Consider a model ferroelectric built from parallel chains of fixed cations and mobile oxygens, with one pair of independent electrons per cell moving in Gaussian wells. The oxygen sits a fraction $u$ of a period beyond a cation and switches from $u=0.4$ either to $0.6$, between two cations, or to $-0.4$, across a cation plane. Both ends are the same bulk crystal. We want the switched charge to reveal which route was taken, and we ask for a gap of at least 5 eV along the way, so that the electrons follow the motion in their ground state. The oxygen well is 30 eV deep; the cation well depth $U_C$ is ours to choose.

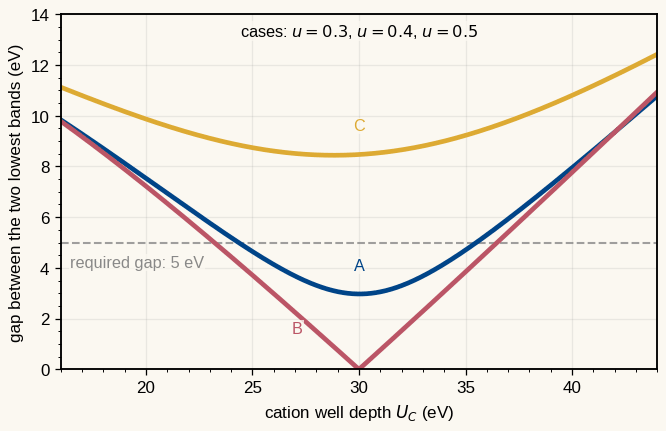

Only one curve reaches zero. There the two wells are equally deep and evenly spaced, so the true period is halved and the two lowest bands join at the zone edge. This identifies B as $u=0.5$, the midpoint of the direct route. Moving the oxygen off the midpoint lifts the degeneracy, first to A and then to C.

Both arms of B rise above the dashed line, but they serve different purposes. On the left the oxygen well is deeper and carries the pair with it: the two routes then differ in switched charge by $2e/A$, where $A$ is the cross-sectional area per chain. On the right the pair stays with the cation, and both routes give the same charge. The gap alone cannot tell these regimes apart; the side of the zero does.

The design therefore belongs on the left, and its upper limit is the depth at which B, not A, meets the dashed line. Checking only the starting structure, $u=0.4$, would admit wells about 1 eV too deep. If $U_C$ is uncertain by 2 eV either way, a nominal 21 eV keeps the whole interval within the limit. The number holds for this model's well shape and spacing; for a real oxide, the gap must be recalculated along the actual path.